\section{Premises and sign conventions}

A Hall bar carries a uniform current density $J$ along $x$ in a magnetic field $B$ along $z$. Its width along $y$ is $w$ and its thickness along $z$ is $t$, so the current is $I=Jwt$. The derivation rests on these premises.

\begin{enumerate}
\item The bar is isotropic and responds linearly to current and temperature gradient. Its coefficients are constant over the region between the Hall probes and are even functions of $B$.
\item No current and no heat flow along $y$: $J_y=0$ and $q_y=0$. Nothing varies along $z$.
\item The longitudinal gradient $G=\partial_xT$ at the probes is the same for both signs of current and field.
\item The two probe leads are of one material with Seebeck coefficient $S_l$. They carry no current, draw no heat from the bar, and have no Nernst effect. They end at meter terminals of equal temperature.
\end{enumerate}

Let $\varphi$ be the electrochemical potential divided by the carrier charge, and let $\mathbf E=-\nabla\varphi$. A voltmeter reads differences of $\varphi$. The field in the bar is
\begin{equation}
\mathbf E=\rho\,\mathbf J+R_H\,\mathbf B\times\mathbf J+S_b\nabla T+N\,\mathbf B\times\nabla T .
\label{eq:E}
\end{equation}
Here $\rho$ is the resistivity, $R_H$ the isothermal Hall coefficient, $S_b$ the Seebeck coefficient of the bar and $N$ its Nernst coefficient. With this convention $R_H$ is positive for holes.

\section{The heat current belonging to the same coefficients}

A current also carries heat. Write the Seebeck response as $E_i=\sum_j S_{ij}(\mathbf B)\,\partial_jT$ and the Peltier response as $q_i=\sum_j\Pi_{ij}(\mathbf B)J_j$. For linear response with microscopic reversibility, the Onsager--Kelvin relation reads
\begin{equation}
\Pi_{ij}(\mathbf B)=T\,S_{ji}(-\mathbf B).
\end{equation}
For vectors perpendicular to $\mathbf B$, the matrix $S_{ij}$ has a symmetric part $S_b\delta_{ij}$ and an antisymmetric part that represents $N\,\mathbf B\times$. Transposition changes the sign of the antisymmetric part, and field reversal changes it back. The Peltier matrix is therefore $T$ times the Seebeck matrix, and
\begin{equation}
\mathbf q=TS_b\,\mathbf J+TN\,\mathbf B\times\mathbf J-\kappa\nabla T+L\,\mathbf B\times\nabla T .
\label{eq:q}
\end{equation}
The thermal conductivity $\kappa$ is defined at zero electric current. The coefficient $L$ describes the Righi--Leduc effect, a transverse heat flow driven by a longitudinal temperature gradient. The term with $TN$ is the Ettingshausen effect, a transverse heat flow driven by the electric current.

\section{The transverse temperature gradient}

For any vector $\mathbf a$ in the $xy$ plane,
\begin{equation}
(\mathbf B\times\mathbf a)_x=-Ba_y,\qquad(\mathbf B\times\mathbf a)_y=Ba_x .
\label{eq:cross}
\end{equation}
With $J_y=0$, the $y$ component of Eq.~\eqref{eq:q} is
\begin{equation}
q_y=TNBJ-\kappa\,\partial_yT+LBG .
\end{equation}
Setting $q_y=0$ gives
\begin{equation}
\partial_yT=\frac{TNBJ+LBG}{\kappa}.
\label{eq:grad}
\end{equation}
The first part changes sign with the current and with the field, exactly as the Hall field does. The second part changes sign with the field alone.

\section{What the meter reads}

Place probe 1 at $(0,0)$ and probe 2 at $(\delta,w)$, where $\delta$ is the misalignment along the bar. Their temperatures are $T_1$ and $T_2$, and the meter terminals are at $T_m$. Since a lead carries no current, its field is $S_l\nabla T$. The potential therefore drops by $S_l(T_m-T_1)$ from probe 1 to its terminal, and by $S_l(T_m-T_2)$ from probe 2 to its terminal. Let $V$ be the potential at the first terminal minus that at the second, including a constant meter offset $V_0$. Then
\begin{equation}
V=wE_y+\delta E_x-S_l(T_2-T_1)+V_0,\qquad
T_2-T_1=w\,\partial_yT+\delta G .
\label{eq:meter}
\end{equation}
The components of Eq.~\eqref{eq:E} follow from Eq.~\eqref{eq:cross}:
\begin{align}
E_y&=R_HBJ+S_b\,\partial_yT+NBG,\\
E_x&=\rho J+S_bG-NB\,\partial_yT .
\end{align}
On insertion into Eq.~\eqref{eq:meter}, $S_b$ and $S_l$ combine into the Seebeck coefficient relative to the leads,
\begin{equation}
S=S_b-S_l .
\end{equation}
Eliminating $\partial_yT$ with Eq.~\eqref{eq:grad} gives the complete reading:
\begin{align}
V={}&wBJ\left(R_H+\frac{SNT}{\kappa}\right)
+wBG\left(N+\frac{SL}{\kappa}\right)\nonumber\\
&+\delta J\left(\rho-\frac{N^2B^2T}{\kappa}\right)
+\delta G\left(S-\frac{NLB^2}{\kappa}\right)+V_0 .
\label{eq:V}
\end{align}

\section{Reversing current and field}

Take four readings $V(s_JJ,s_BB)$ with $s_J=\pm1$ and $s_B=\pm1$, and form the signed average
\begin{equation}
\overline V=\frac14\sum_{s_J,s_B}s_Js_B\,V(s_JJ,s_BB).
\label{eq:avg}
\end{equation}
Each term of Eq.~\eqref{eq:V} has a definite parity:

\begin{center}
\begin{tabular}{lccc}
Term & in $J$ & in $B$ & in $\overline V$\\
\hline
Hall, $wBJR_H$ & odd & odd & kept\\
Ettingshausen, $wBJ\,SNT/\kappa$ & odd & odd & kept\\
Nernst, $wBGN$ & even & odd & removed\\
Righi--Leduc, $wBG\,SL/\kappa$ & even & odd & removed\\
Misalignment, terms in $\delta J$ & odd & even & removed\\
Misalignment, terms in $\delta G$ & even & even & removed\\
Offset, $V_0$ & even & even & removed
\end{tabular}
\end{center}

A term odd in both variables acquires the factor $s_Js_B$. The weight in Eq.~\eqref{eq:avg} turns this into $(s_Js_B)^2=1$, so the term is kept in full. For every other parity, the sum contains $\sum s_J=0$ or $\sum s_B=0$. With $J=I/(wt)$ the result is
\begin{equation}
\overline V=\frac{IB}{t}\left(R_H+\frac{SNT}{\kappa}\right).
\label{eq:Vbar}
\end{equation}
The apparent Hall coefficient is therefore
\begin{equation}
R_{\mathrm{app}}=\frac{\overline V\,t}{IB}=R_H(1+\varepsilon),\qquad
\boxed{\;\varepsilon=\frac{SNT}{\kappa R_H}\;}
\label{eq:eps}
\end{equation}
The relative size of the error is $|\varepsilon|$. Neither $I$ nor the bar dimensions enter it, so changing them does not reveal the error. If the coefficients are known, the isothermal value is recovered from $R_H=R_{\mathrm{app}}-SNT/\kappa$.

The error comes from the condition $q_y=0$. If the side faces are instead held at one temperature, so that $\partial_yT=0$, the Ettingshausen and Righi--Leduc terms are absent from the reading. The signed average then gives $R_H$ itself.

\section{Why the longitudinal gradient must not follow the current}

Premise 3 removes the Nernst and Righi--Leduc terms. Suppose instead that Peltier heat at the current contacts adds a part proportional to $J$:
\begin{equation}
G=G_0+gJ .
\end{equation}
The second term of Eq.~\eqref{eq:V} then contains a part odd in both $J$ and $B$, and the signed average gives
\begin{equation}
R_{\mathrm{app}}=R_H+\frac{SNT}{\kappa}+g\left(N+\frac{SL}{\kappa}\right).
\label{eq:g}
\end{equation}

The coefficient $g$ can be found for a bar whose ends exchange heat with the surroundings through the current itself. Let the current leads be of the same material as the probe leads, and let them conduct no heat. To first order in $J$, a current lead delivers the heat flux $TS_lJ$. Continuity of $q_x$ at the contact, to lowest order in $B$, requires
\begin{equation}
TS_bJ-\kappa G=TS_lJ
\quad\Longrightarrow\quad
G=\frac{ST}{\kappa}J,\qquad g=\frac{ST}{\kappa}.
\end{equation}
Equation~\eqref{eq:g} becomes
\begin{equation}
R_{\mathrm{app}}=R_H+\frac{2SNT}{\kappa}+\frac{S^2LT}{\kappa^2}.
\end{equation}
The Nernst voltage of the Peltier gradient thus equals the Ettingshausen voltage and adds to it. Equation~\eqref{eq:eps} applies when the ends are heat-sunk well enough that $g=0$ at the probes.

\section{Numerical illustration: a lightly doped germanium bar}

Consider a model of a lightly doped n-type Ge bar at 300~K with heat-sunk ends and no transverse heat flow. The thermal conductivity is 58~W/(m\,K), a compiled value (Ioffe Institute, temperature not stated), used here as the value at the bar temperature. The measurement conditions are $I=1$~mA, $B=0.5$~T, $t=0.5$~mm and $w=2$~mm.

The other parameters are assumed:

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value\\
\hline
Hall coefficient $R_H$ & $-7000$ cm$^3$/C\\
Relative Seebeck coefficient $S$ & $-1$ mV/K\\
Nernst coefficient $N$ & $20$ $\mu$V/(K\,T)\\
Righi--Leduc coefficient $L$ & $-0.1$ mW/(m\,K\,T)\\
Resistivity $\rho$ & $1.6$ $\Omega$\,cm\\
Misalignment $\delta$ & $0.05$ mm\\
Longitudinal gradient $G$ & $0.1$ K/mm\\
Meter offset $V_0$ & $1$ $\mu$V
\end{tabular}
\end{center}

Equation~\eqref{eq:V} gives the four readings of the model:

\begin{center}
\begin{tabular}{ccc}
Current & Field & $V$ in $\mu$V\\
\hline
$+$ & $+$ & $-6202.103$\\
$-$ & $+$ & $6198.104$\\
$+$ & $-$ & $7794.103$\\
$-$ & $-$ & $-7806.104$
\end{tabular}
\end{center}

Their signed average is
\begin{equation}
\overline V=\frac{V_{++}-V_{-+}-V_{+-}+V_{--}}4=-7000.103\ \mu\mathrm V .
\end{equation}
The isothermal Hall voltage $R_HIB/t$ is $-7000.000$~$\mu$V. The difference is the Ettingshausen contribution, $-0.103$~$\mu$V. It comes from the current-driven temperature difference across the bar,
\begin{equation}
\Delta T_E=\frac{TNBI}{\kappa t}=0.103\ \mathrm{mK},
\end{equation}
multiplied by $S$. The relative error is
\begin{equation}
\varepsilon=\frac{SNT}{\kappa R_H}=14.8\ \mathrm{ppm}.
\end{equation}
Its positive sign means that the apparent Hall coefficient of this model is larger in magnitude than the isothermal one.

How does the error grow if the bar conducts heat less well, and how much does a Peltier gradient add to it? The plot shows $R_{\mathrm{app}}/R_H-1$ against $\kappa$ for heat-sunk ends and for ends with $g=ST/\kappa$, with $T=300$ K and with $R_H$, $S$, $N$ and $L$ held at the values of the model. With heat-sunk ends the error rises as $1/\kappa$, and the Peltier gradient nearly doubles it over the whole range.

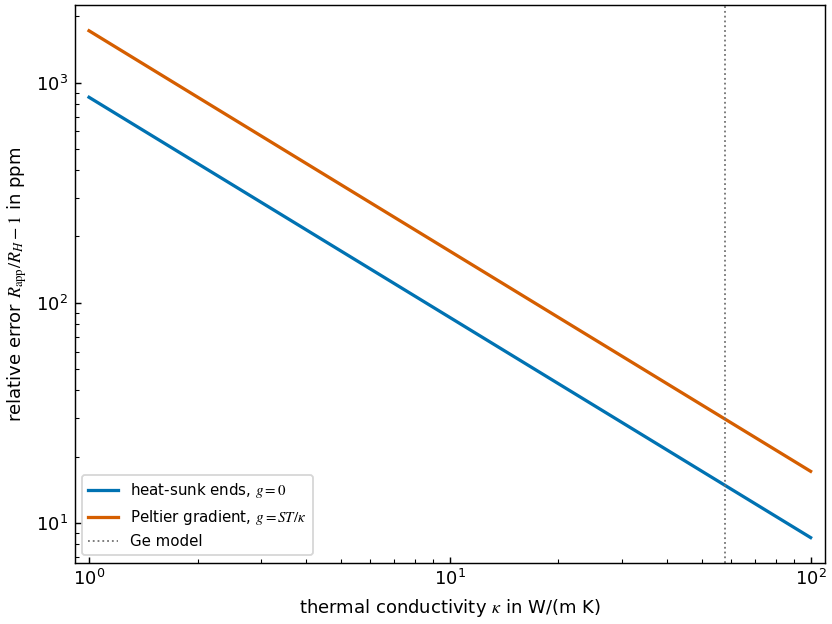

